## Water profile and resistance of an ionomer membrane

A flat ionomer membrane fills the space $0\le z\le L$ between the anode at $z=0$ and the cathode at $z=L$ of a hydrogen fuel cell. Protons carry the current density $i>0$ from anode to cathode, and fluxes in this direction count as positive. The water content $\lambda$ is the number of water molecules per sulfonate group.

The premises of the model are these.

- The state is steady, isothermal and one-dimensional. Water neither forms nor vanishes inside the membrane, no gas crosses it, and no pressure gradient drives water through it.
- Swelling is ignored. The concentration of sulfonate groups is $c=\rho/EW$, with $\rho$ the density of the dry membrane and $EW$ its dry mass per mole of sulfonate groups. The concentration of water is then $c\lambda$.
- Each proton drags $\kappa\lambda$ water molecules along, with $\kappa=\nu/\lambda_s$. Here $\nu$ is the drag number at the reference content $\lambda_s$.
- Water diffuses by Fick's law with a constant diffusivity $D$.
- Each face is in sorption equilibrium with water vapour of known activity $a$. A sorption isotherm $\Lambda(a)$ thus fixes $\lambda(0)=\lambda_a$ and $\lambda(L)=\lambda_c$, both positive.
- The potential obeys Ohm's law, $d\phi/dz=-i/\sigma$, with $\sigma=s(\lambda-\lambda_0)$ and $s>0$. Both face contents exceed $\lambda_0$.

### Problem 1. The length set by drag and diffusion

Let $\beta$ be the net number of water molecules that cross the membrane per proton. Write the balance of water as a differential equation for $\lambda(z)$, and find its general solution.

**Solution.** The proton flux is $i/F$. Drag contributes $\kappa\lambda i/F$ to the water flux and diffusion contributes $-cD\,d\lambda/dz$, so that

$$N_w=\kappa\lambda\frac{i}{F}-cD\frac{d\lambda}{dz}=\beta\frac{i}{F}.$$

In the steady state without sources $N_w$ is the same at every $z$, and $\beta$ is therefore a constant. Solving for the derivative gives

$$\frac{d\lambda}{dz}=\frac{\lambda-\lambda^*}{\ell},\qquad \lambda^*=\frac{\beta}{\kappa}=\frac{\lambda_s\beta}{\nu},\qquad \ell=\frac{FcD}{\kappa i}=\frac{\lambda_s F\rho D}{\nu\, i\,EW}.$$

At the content $\lambda^*$ drag alone would carry the net flux. The difference $\lambda-\lambda^*$ is proportional to its own derivative, hence

$$\lambda(z)=\lambda^*+A\,e^{z/\ell}.$$

The exponent is positive because drag acts towards the cathode, the direction of increasing $z$. The length $\ell$ is inversely proportional to the current density.

### Problem 2. Fixing the two constants by sorption

Determine $A$, $\lambda^*$ and $\beta$ from the contents at the two faces. Show that $\lambda$ lies between $\lambda_a$ and $\lambda_c$ throughout the membrane.

**Solution.** Let $p=L/\ell$. The two face conditions are linear in the unknowns:

$$\lambda^*+A=\lambda_a,\qquad \lambda^*+A\,e^{p}=\lambda_c.$$

Subtracting the first from the second gives $A$, and the first then gives $\lambda^*$:

$$A=\frac{\lambda_c-\lambda_a}{e^{p}-1},\qquad \lambda^*=\lambda_a-A=\frac{\lambda_a e^{p}-\lambda_c}{e^{p}-1},\qquad \beta=\kappa\lambda^*.$$

The net water flux is thus a result of the two sorption conditions and needs no separate assumption. Inserting the constants into the profile gives

$$\lambda(z)=\lambda_a+(\lambda_c-\lambda_a)\,w,\qquad w=\frac{e^{pz/L}-1}{e^{p}-1}.$$

The weight $w$ rises monotonically from 0 at the anode to 1 at the cathode. The content therefore runs monotonically from $\lambda_a$ to $\lambda_c$. Since both exceed $\lambda_0$, the conductivity is positive at every depth.

### Problem 3. The direction of the net water flux

Take $\lambda_c>\lambda_a$. At which current density does the net water flux vanish, and what is the flux in the limit of zero current?

**Solution.** The ratio $p$ is proportional to the current density:

$$p=\frac{i}{i_L},\qquad i_L=\frac{FcD}{\kappa L}.$$

The condition $\beta=0$ requires $\lambda_a e^{p}=\lambda_c$, which gives

$$i_0=i_L\ln\frac{\lambda_c}{\lambda_a}.$$

The expression $\beta=\kappa[\lambda_a-(\lambda_c-\lambda_a)/(e^p-1)]$ increases with $p$. Below $i_0$ diffusion prevails and water moves from cathode to anode. Above $i_0$ drag prevails and water moves from anode to cathode.

For the limit of zero current, write $\kappa i/F=p\,cD/L$. The flux becomes

$$N_w=\frac{cD}{L}\,p\left[\lambda_a-\frac{\lambda_c-\lambda_a}{e^{p}-1}\right]\;\longrightarrow\;-\frac{cD}{L}(\lambda_c-\lambda_a)\qquad(p\to0),$$

because $p/(e^p-1)\to1$. This is Fick's law for a linear profile. The number $\beta$ itself diverges in this limit, since a finite water flux is divided by a vanishing proton flux.

### Problem 4. The resistance in closed form

Find the area-specific resistance $R=\int_0^L dz/\sigma$. Treat the case in which the conductivity at $\lambda^*$ vanishes separately.

**Solution.** Define $\sigma_a=s(\lambda_a-\lambda_0)$, $\sigma_c=s(\lambda_c-\lambda_0)$ and $\sigma^*=s(\lambda^*-\lambda_0)$. The conductivity inherits the exponential profile:

$$\sigma(z)=\sigma^*+sA\,e^{z/\ell}.$$

For $\sigma^*\neq0$, the identity

$$\frac{1}{\sigma}=\frac{1}{\sigma^*}\left(1-\frac{sA\,e^{z/\ell}}{\sigma}\right)=\frac{1}{\sigma^*}\frac{d}{dz}\left(z-\ell\ln\sigma\right)$$

supplies the antiderivative, where the logarithm is understood with $\sigma$ divided by a fixed unit of conductivity. Between the two faces this gives

$$\boxed{R=\frac{1}{\sigma^*}\left[L-\ell\ln\frac{\sigma_c}{\sigma_a}\right]}$$

The quantity $\sigma^*$ may be negative, since $\lambda^*$ need not occur inside the membrane. The formula still holds, because the logarithm contains the positive conductivities at the faces.

If $\sigma^*=0$, the conductivity is $\sigma_a e^{z/\ell}$, and direct integration gives

$$R=\ell\left(\frac{1}{\sigma_a}-\frac{1}{\sigma_c}\right).$$

In this case $\ln(\sigma_c/\sigma_a)=L/\ell$, so the bracket in the general formula vanishes together with its denominator.

### Problem 5. Bounds on the resistance

Keep the face contents fixed, with $\lambda_c>\lambda_a$. Show that $R$ increases with the current density, and find its limits at small and large current.

**Solution.** Set $x=z/L$ and differentiate the logarithm of the weight $w=(e^{px}-1)/(e^p-1)$ at fixed $x$:

$$\frac{\partial\ln w}{\partial p}=\frac{g(px)-g(p)}{p},\qquad g(u)=\frac{u}{1-e^{-u}}.$$

The derivative of $g$ has the sign of $1-e^{-u}-u\,e^{-u}$. This is positive for $u>0$ because $e^u>1+u$. Hence $g(px)<g(p)$ for $0<x<1$, and $w$ falls as $p$ grows. A larger current thus dries every interior point, lowers the conductivity there and raises $R$.

For small $p$ the weight tends to $x$. The conductivity is then linear in $z$, and its integral gives

$$R_{\min}=L\,\frac{\ln(\sigma_c/\sigma_a)}{\sigma_c-\sigma_a}.$$

For large $p$ the weight tends to $e^{-(L-z)/\ell}$ at every fixed interior point. The content stays near $\lambda_a$ except in a layer of thickness of order $\ell$ at the cathode, and this layer shrinks as the current grows. Hence

$$R_{\max}=\frac{L}{\sigma_a}.$$

At any finite positive current density, $R_{\min}<R<R_{\max}$. The content at the anode face sets the upper bound, whatever the content at the cathode face.

### Problem 6. Resistance and slope of the ohmic drop

The ohmic drop is $V=iR$. Find $dV/di$ for steady states with fixed face contents, and compare it with the slope for a change of current at an unchanged water profile. Take $\sigma^*\neq0$.

**Solution.** With $i=i_Lp$ and $\ell=L/p$, the drop becomes

$$V=i_L L\,\frac{p-\ln(\sigma_c/\sigma_a)}{\sigma^*(p)}.$$

The denominator depends on $p$ through $\lambda^*$:

$$\sigma^*=\sigma_a-\frac{\sigma_c-\sigma_a}{e^p-1},\qquad \frac{d\sigma^*}{dp}=\frac{(\sigma_c-\sigma_a)e^p}{(e^p-1)^2}.$$

The quotient rule, together with $L[p-\ln(\sigma_c/\sigma_a)]=pR\sigma^*$, gives

$$\frac{dV}{di}=\frac{1}{\sigma^*}\left[L-pR\,\frac{(\sigma_c-\sigma_a)e^p}{(e^p-1)^2}\right].$$

If the profile is held unchanged, the integral of $1/\sigma$ does not vary and the slope is $R$. If the profile follows the current, the slope is $R+i\,dR/di$. By Problem 5 this exceeds $R$ when $\lambda_c>\lambda_a$.

### Problem 7. A membrane of the Nafion 117 kind with a humid anode

A model membrane stands in for Nafion 117 at 80 °C and 0.5 A/cm². The vapour activity is 0.8 at the anode and 1 at the cathode. All membrane parameters are assumed, and they are taken to hold at this temperature:

| Assumed parameter | Value |
|---|---|
| thickness $L$ | 180 µm |
| dry density $\rho$ | 2 g/cm³ |
| equivalent weight $EW$ | 1100 g/mol |
| diffusivity $D$ | 3 × 10⁻⁶ cm²/s |
| drag number $\nu$ | 2.5 |
| reference content $\lambda_s$ | 22 |
| conductivity slope $s$ | 0.01 S/cm |
| conductivity threshold $\lambda_0$ | 0.6 |

The assumed isotherm is $\Lambda(a)=b_1a+b_3a^3$ with $b_1=$ 6 and $b_3=$ 8. Find the water profile, the net water flux, the resistance and the ohmic drop.

**Solution.** The isotherm gives $\lambda_a=$ 8.90 and $\lambda_c=$ 14.0. The length from Problem 1 is $\ell=$ 92.6 µm, so that $p=$ 1.94. Problem 2 then gives $A=$ 0.853 and $\lambda^*=$ 8.04, and the profile is

$$\lambda(z)=\frac{\lambda_s\beta}{\nu}+A\,e^{z/\ell},\qquad \frac{\lambda_s\beta}{\nu}=\lambda^*.$$

The net transport is $\beta=$ 0.914 water molecules per proton. It is positive, in agreement with Problem 3: the net flux vanishes at $i_0=$ 0.117 A/cm², which is below the operating current density.

The next table follows the water through the membrane. Drag and back-diffusion are counted per proton. Back-diffusion is positive towards the anode and equals $\kappa(\lambda-\lambda^*)$.

| $z/L$ | $\lambda$ | $\sigma$ in S/cm | drag | back-diffusion |
|---|---|---|---|---|
| 0 | 8.90 | 0.0830 | 1.01 | 0.0970 |
| 1/4 | 9.43 | 0.0883 | 1.07 | 0.158 |
| 1/2 | 10.3 | 0.0970 | 1.17 | 0.256 |
| 3/4 | 11.7 | 0.111 | 1.33 | 0.416 |
| 1 | 14.0 | 0.134 | 1.59 | 0.677 |

In each row, drag minus back-diffusion equals $\beta$ up to rounding. At half depth the content lies below the mean of the two face values, because the exponential profile is convex.

The anode gas must supply water at the rate $\beta i/F=$ 0.0474 mol/(m² s). The cathode reaction forms half a water molecule per proton. If all the water that arrives or forms at the cathode leaves on that side, the removal rate is $(\beta+1/2)i/F=$ 0.0733 mol/(m² s).

For the resistance, $\sigma^*=$ 0.0744 S/cm. The closed form of Problem 4 gives

$R=$ 0.182 Ω cm².

The bounds of Problem 5 are $R_{\min}=$ 0.169 Ω cm² and $R_{\max}=$ 0.217 Ω cm², and the result lies between them. The ohmic drop across the model membrane is $V=iR=$ 91.1 mV.

The steady slope from Problem 6 is $dV/di=$ 0.194 Ω cm². It exceeds $R$, since a further rise in current at fixed face contents also dries the interior.

The resistance $R$ climbs from near $R_{\min}$ at small current to near $R_{\max}$ at large current, and the steady slope $dV/di$ runs above it and approaches the upper bound sooner. Both are plotted against the current density, with the face contents held at $\lambda_a=$ 8.90 and $\lambda_c=$ 14.0 and the membrane parameters as in the table of assumed values.

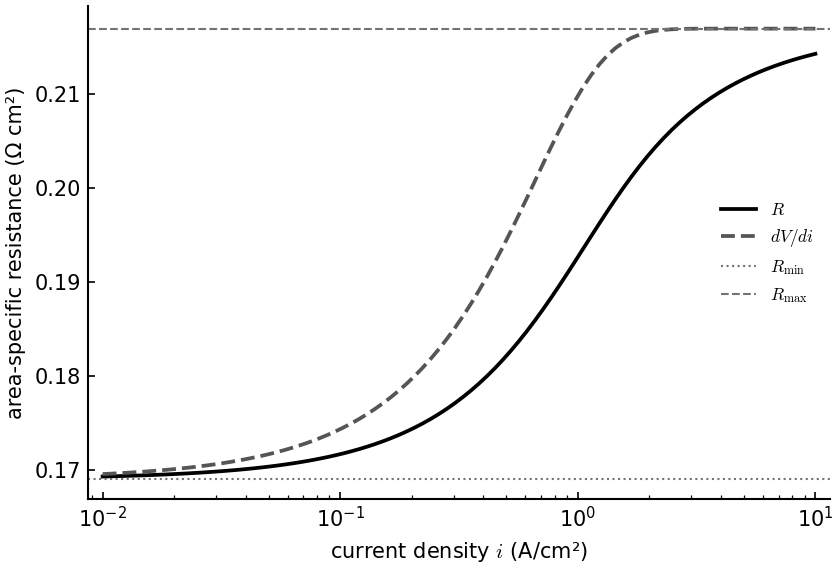

